**Student:** I have three readings, made for this exercise, from identical model transistors stressed for 1000 s, with under 1% of their interface bonds broken.

| Stress | Broken bonds per cm² |
|---|---|
| Bias-temperature, $N_1$ | 1.8466 × 10¹⁰ |
| Hot-carrier, $N_2$ | 2.5933 × 10¹⁰ |
| Both together, $N$ | 4.4303 × 10¹⁰ |

Each has an independent relative standard error $\varepsilon$ of 0.01%, rounding included. What can they determine?

**Lecturer:** Three parameters. Assume both processes draw on the same $N_0$ bonds per area, initially intact, and break them independently and irreversibly with first-order kinetics. The rate constants $k_1,k_2$ are uniform, constant in time and unchanged when the stresses are combined.

**Student:** Then the rates add. Why shouldn't the damages?

**Lecturer:** A bond breaks once. Separately, $\dot N_i=k_i(N_0-N_i)$ gives $1-N_i/N_0=e^{-k_it}$. Jointly the rate constant is $k_1+k_2$, so the surviving fractions multiply:

$$1-\frac{N}{N_0}=\left(1-\frac{N_1}{N_0}\right)\left(1-\frac{N_2}{N_0}\right).$$

Hence $N=N_1+N_2-N_1N_2/N_0$, and adding separate tests overestimates the damage by

$$D=N_1+N_2-N=\frac{N_1N_2}{N_0}.$$

**Student:** Can that matter so early?

**Lecturer:** Put $s^2=1-N/N_0$. The two separate surviving fractions have product $s^2$, so their sum is at least $2s$. Thus $D/N_0\le(1-s)^2$ and $D/N\le(1-s)/(1+s)$, which is 0.251% at 1% broken and smaller before. Your readings give $D=$ 9.6 × 10⁷ cm⁻², or 0.22% of $N$.

**Student:** And you would infer parameters from that?

**Lecturer:** Yes. Since $N-N_1=N_2e^{-k_1t}$,

$$N_0=\frac{N_1N_2}{D},\qquad k_1=\frac1t\ln\frac{N_2}{N-N_1},$$

and exchanging indices gives $k_2$. We get $N_0=$ 5.0 × 10¹² cm⁻², $k_1=$ 3.7 × 10⁻⁶ s⁻¹ and $k_2=$ 5.2 × 10⁻⁶ s⁻¹. The joint broken fraction is 0.89%, consistent with your premise.

**Student:** But you divided by a difference of nearly equal numbers.

**Lecturer:** So propagate the errors. Let $\eta_1,\eta_2,\eta$ be the relative errors of $N_1,N_2,N$. To first order,

$$\frac{\delta N_0}{N_0}=\left(1-\frac{N_1}{D}\right)\eta_1+\left(1-\frac{N_2}{D}\right)\eta_2+\frac{N}{D}\,\eta,$$

$$t\,\delta k_1=\eta_2-\frac{N\eta-N_1\eta_1}{N-N_1}.$$

Independent errors add in quadrature:

$$\frac{\sigma_{N_0}}{N_0}=\varepsilon\,\frac{\sqrt{(N_1-D)^2+(N_2-D)^2+N^2}}{D},$$

$$\sigma_{k_1}=\frac{\varepsilon}{t}\sqrt{1+\frac{N^2+N_1^2}{(N-N_1)^2}}.$$

For $N_0$, the error $\varepsilon$ is amplified 567 times, to 5.7%. The errors of $k_1$ and $k_2$ are 5.7% and 5.7%.

**Student:** Then a calibration error ruins everything?

**Lecturer:** A factor common to all three readings multiplies $N_0$ by that factor and cancels from both rate constants. It is not amplified.

**Student:** Suppose my independent errors were 1% instead.

**Lecturer:** The standard error of $D$ is $\varepsilon\sqrt{N_1^2+N_2^2+N^2}$. At present $D$ lies 18 standard errors above zero; then it would lie 0.18 of one above zero. The readings would be compatible with plain addition, the limit $N_0\to\infty$, and would set no upper bound on $N_0$.

You can see the upper limit on $N_0$ run away as $\varepsilon$ grows from your present 0.01%, while the lower limit falls only slowly. The curves show $N_0=N_1N_2/D$ with your three readings held fixed and $D$ shifted by one standard error either way. The upper one diverges at $\varepsilon=$ 0.18%, just beyond the plotted range, where that standard error equals $D$ itself.

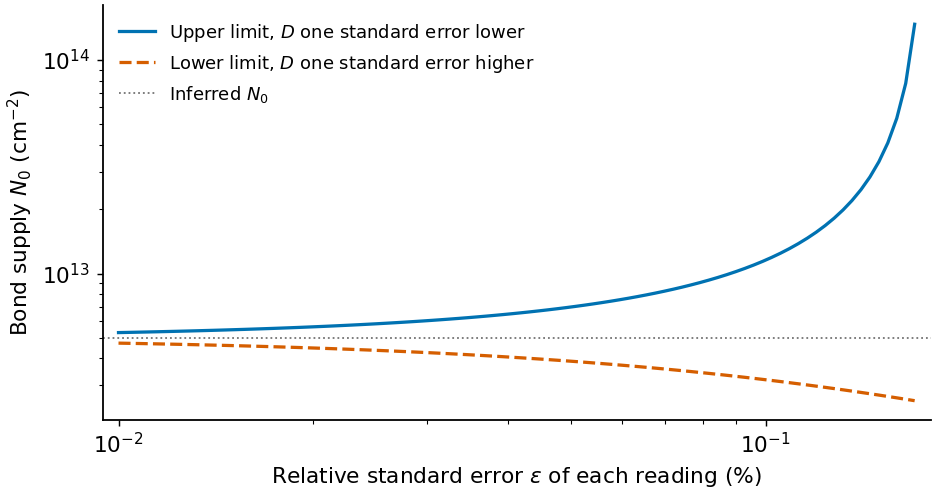

**Student:** Would anything survive?

**Lecturer:** The initial breaking rates $k_iN_0$. With $x=N_i/N_0$, the integral $k_it=\int_0^x du/(1-u)$ lies between $x$ and $x/(1-x)$, so

$$\frac{N_i}{t}\le k_iN_0\le\frac{N_i}{t\,(1-x)}.$$

For $x$ below 1%, these rates exceed $N_i/t$ by at most 1.01%. They are therefore 1.8 × 10⁷ and 2.6 × 10⁷ cm⁻² s⁻¹, within that margin plus the unamplified error of one reading. Splitting each into a bond supply and a rate constant requires resolving $D$.